Dear colleague,

A double sampling plan for your wafer boxes has an average inspection load that depends on the quality of the incoming stream. The load has a single peak, at a place and height that follow from the two sample sizes. I derive both below, and then bound the height, find the scatter of the load and turn the result into a rule for choosing the second sample.

1. Premises and conventions

The unit of inspection is one box. A box is opened, every wafer in it is examined, and the box counts as defective if at least one wafer has an edge chip. I take inspection to be free of error.

Boxes arrive in consignments. Each box is defective with the same probability p, independently of the other boxes. Thus p belongs to the stream that supplies the boxes, and is not the fraction found in one particular consignment. Boxes are picked without regard to their condition, so the boxes in a sample are also independent and defective with probability p each.

The plan has two sample sizes, n₁ ≥ 2 and n₂ ≥ 1, and a consignment holds at least n₁ + n₂ boxes. The first sample of n₁ boxes is inspected, and D denotes the number of defective boxes in it. The rule is:

D = 0: accept the consignment and stop.
D = 1: draw a second sample of n₂ boxes, inspect it and then decide.
D ≥ 2: reject the consignment and stop.

Every sample that is drawn is inspected to its last box, even if the decision is already clear before that. A rejected consignment is not sorted box by box within this count. The criterion applied after the second sample may be chosen freely, because it acts when all n₁ + n₂ boxes have already been inspected.

The average sample number A(p) is the expected number of boxes inspected per consignment.

2. The average sample number

Let J equal 1 if the second sample is drawn and 0 if it is not. The number of boxes inspected is then

N = n₁ + n₂ J.

The expectation of J is the probability that J = 1, which I call S(p). Taking the expectation of N gives

A(p) = n₁ + n₂ S(p).   (1)

By the rule of the plan, S(p) is the probability that D = 1. This event splits into n₁ mutually exclusive cases, according to which box in the first sample is the defective one. In each case one named box is defective, with probability p, and the other n₁ − 1 boxes are good, with probability (1 − p)^(n₁ − 1). Independence lets us multiply these probabilities, and exclusiveness lets us add the n₁ equal cases:

S(p) = n₁ p (1 − p)^(n₁ − 1).   (2)

Inserting (2) into (1) gives

A(p) = n₁ + n₂ n₁ p (1 − p)^(n₁ − 1).   (3)

At p = 0 and at p = 1 the second term vanishes and A = n₁. A perfect stream is accepted on the first sample and a wholly defective one is rejected on it. Between these ends S(p) is positive, so the average load exceeds n₁.

3. The place of the peak

Since n₁ and n₂ are fixed, A(p) is largest where S(p) is largest. The product rule applied to (2) gives

S′(p) = n₁ [(1 − p)^(n₁ − 1) − (n₁ − 1) p (1 − p)^(n₁ − 2)].

Take out the common factor (1 − p)^(n₁ − 2). What remains in the bracket is 1 − p − (n₁ − 1) p = 1 − n₁ p, and therefore

S′(p) = n₁ (1 − p)^(n₁ − 2) (1 − n₁ p).   (4)

For 0 < p < 1 the factors before the last bracket are positive, so the sign of S′ is the sign of 1 − n₁ p. Hence S rises from p = 0 up to p = 1/n₁ and falls from there to p = 1. The maximum over the whole interval 0 ≤ p ≤ 1 is therefore unique and lies at

pₘ = 1/n₁.   (5)

The expected number of defective boxes in the first sample is n₁ p. Equation (5) says that the load peaks when this expected number equals one. The size n₂ of the second sample sets the height of the peak and has no influence on its place.

4. The height of the peak

At p = 1/n₁ the factor n₁ p in (2) equals one. What remains is

Sₘ = (1 − 1/n₁)^(n₁ − 1),   (6)

and (1) gives the peak average sample number

Aₘ = n₁ + n₂ (1 − 1/n₁)^(n₁ − 1).   (7)

You can confirm (5) and (6) together without calculus. Take n₁ non-negative numbers: the number (n₁ − 1) p once, and the number 1 − p repeated n₁ − 1 times. Their sum is

(n₁ − 1) p + (n₁ − 1)(1 − p) = n₁ − 1,

so their arithmetic mean is 1 − 1/n₁, whatever the value of p. The inequality between the geometric and the arithmetic mean states that the product of the n₁ numbers is at most the n₁-th power of this mean:

(n₁ − 1) p (1 − p)^(n₁ − 1) ≤ (1 − 1/n₁)^n₁.

Multiply both sides by n₁/(n₁ − 1), which is the reciprocal of 1 − 1/n₁. The left side becomes S(p) and the right side loses one power:

S(p) ≤ (1 − 1/n₁)^(n₁ − 1).

Equality requires all n₁ numbers to be equal, that is (n₁ − 1) p = 1 − p, or p = 1/n₁. This is the same peak as before.

5. The link to 1/e, with bounds

Write m = n₁ − 1. Then 1 − 1/n₁ = m/(m + 1) = 1/(1 + 1/m), and (6) becomes

Sₘ = (1 + 1/m)^(−m),   −ln Sₘ = m ln(1 + 1/m).   (8)

The logarithm can be enclosed for every x > 0:

2x/(2 + x) < ln(1 + x) < x.   (9)

To prove this, note that all three expressions vanish at x = 0. The difference x − ln(1 + x) has the derivative x/(1 + x), which is positive for x > 0. The difference ln(1 + x) − 2x/(2 + x) has the derivative

1/(1 + x) − 4/(2 + x)² = x²/[(1 + x)(2 + x)²],

which is also positive. Both differences therefore grow from zero, and (9) follows.

Now set x = 1/m in (9) and multiply by m. The right-hand bound becomes 1. The left-hand bound becomes 2m/(2m + 1) = 1 − 1/(2m + 1), where 2m + 1 = 2n₁ − 1. With (8) this reads

1 − 1/(2n₁ − 1) < −ln Sₘ < 1.

Changing the sign reverses the inequalities, and exponentiating preserves their order:

1/e < Sₘ < (1/e) exp[1/(2n₁ − 1)].   (10)

For the load itself, (7) and (10) give

n₁ + n₂/e < Aₘ < n₁ + (n₂/e) exp[1/(2n₁ − 1)].   (11)

As n₁ grows, the exponential in (10) tends to one and Sₘ tends to 1/e. This is the sense in which the peak lies near n₁ + n₂/e. For every finite n₁ the true peak is higher than this short formula, and (11) limits by how much.

6. The shape near the peak

Differentiate (4) once more and set p = 1/n₁. The term in which the factor 1 − n₁ p survives vanishes, and the other term gives

S″(pₘ) = −n₁² (1 − 1/n₁)^(n₁ − 2).   (12)

Write p = (1 + δ)/n₁, so that δ is the relative distance from the peak. The first derivative is zero there, so Taylor's theorem gives, to second order in δ,

A ≈ Aₘ − (n₂/2)(1 − 1/n₁)^(n₁ − 2) δ².   (13)

The average load thus has no first-order response to a small relative change of p about the peak.

7. The scatter of the load

The number of boxes inspected in one consignment is either n₁ or n₁ + n₂. Since J takes the values 0 and 1, J² = J and the variance of J is S − S². The variance of N is therefore

Var N = n₂² S (1 − S).   (14)

Its derivative with respect to S is n₂² (1 − 2S), which is positive for S < 1/2. The binomial theorem gives (1 + 1/m)^m ≥ 1 + m · (1/m) = 2, because the terms left out are not negative. By (8), then, Sₘ ≤ 1/2, and S stays within the range where the variance increases with S. The variance consequently peaks at the same p = 1/n₁ as the mean, and the largest standard deviation is

σₘ = n₂ √[Sₘ (1 − Sₘ)].   (15)

The stream quality that demands the most inspection on average also makes the daily load least even, when evenness is measured by this standard deviation per consignment.

8. Consequences for planning

First, suppose that p changes from one consignment to the next, with the premises of section 1 holding within each consignment for its own p. The long-run average load is then the average of A(p) over the distribution of p. Every value entering this average is at most Aₘ, so the average is at most Aₘ too. You can plan with (7) without knowing how the quality varies.

Second, suppose that your inspection station can take B boxes per consignment on average, with B > n₁. The requirement A(p) ≤ B for every p is equivalent to Aₘ ≤ B, because the peak value is attained at p = 1/n₁. Solving (7) for n₂ gives

n₂ ≤ (B − n₁)/Sₘ.   (16)

The largest permitted second sample is the integer part of the right side, provided that this is at least 1. If Sₘ is replaced by 1/e, the right side becomes e (B − n₁). By (10) this is larger than the true limit, so the short formula can admit a second sample that breaks the budget.

9. Illustration: wafer boxes inspected for edge chips

Consider a model plan with n₁ = 20 and n₂ = 40 boxes. By (5) the load peaks at a defective fraction of pₘ = 0.0500, meaning one defective box expected in the first sample.

At this fraction the first sample has three possible outcomes. With no defective box, the probability is (1 − 1/n₁)^n₁ = 0.358, and the consignment is accepted. With exactly one, the probability is Sₘ = 0.377, and the second sample is drawn. With two or more, the probability is the remainder, 0.264, and the consignment is rejected.

The peak average sample number from (7) is

Aₘ = 35.094 boxes per consignment.

The short formula n₁ + n₂/e gives 34.715 boxes, and the upper bound in (11) is 35.097 boxes. The peak lies between the two, as it must. The standard deviation from (15) is 19.4 boxes per consignment.

Away from the peak, (3) gives these averages:

p = 0.01: A = 26.6 boxes
p = 0.15: A = 25.5 boxes

Both are below Aₘ. The cleaner stream is mostly accepted on the first sample, and the poorer one is mostly rejected on it.

The defective fraction p varies along the horizontal axis of the plot, which shows the average load (3) for n₁ = 20 and second samples of n₂ = 40 and 20 boxes. Both curves peak at p = 1/n₁, marked by the vertical line, and the larger second sample gives the higher peak.

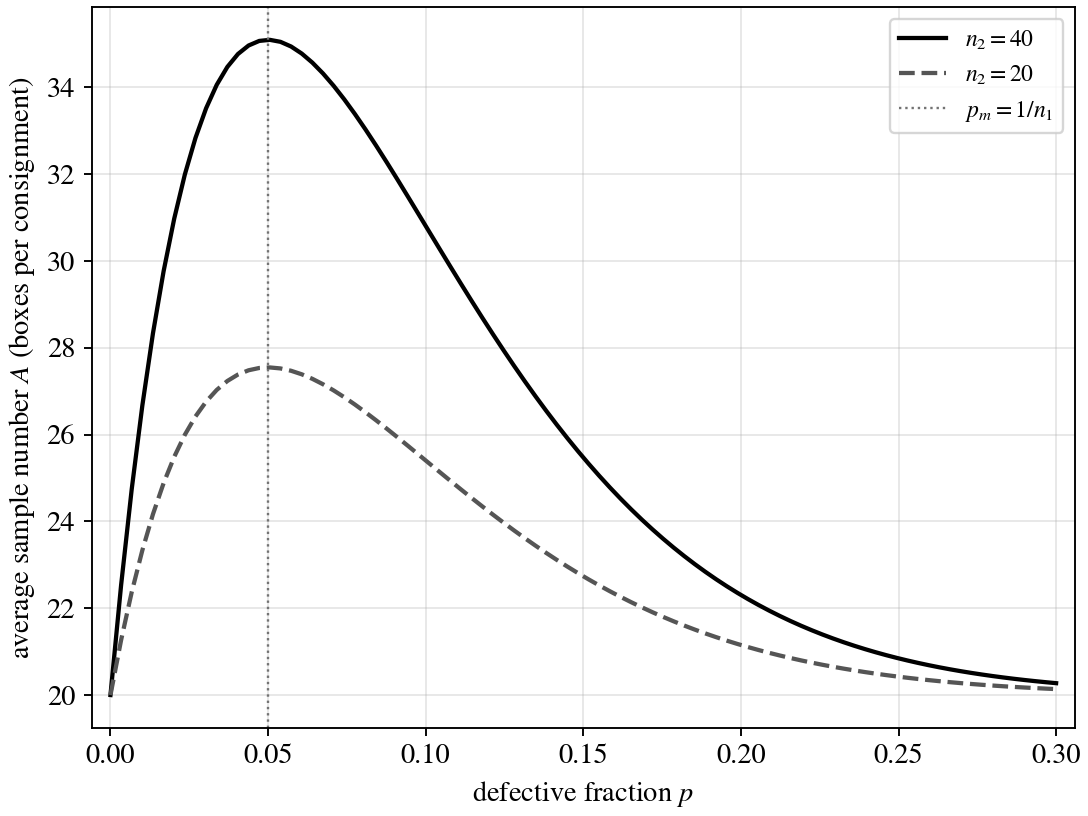

Now let the station be limited to an average of B = 30 boxes per consignment, with the first sample unchanged. Condition (16) permits a second sample of at most 26 boxes, for which the peak load is 29.81 boxes. The limit e (B − n₁) would have admitted 27 boxes, with a true peak load of 30.19 boxes, above the budget. For this station the second sample may therefore have at most 26 boxes.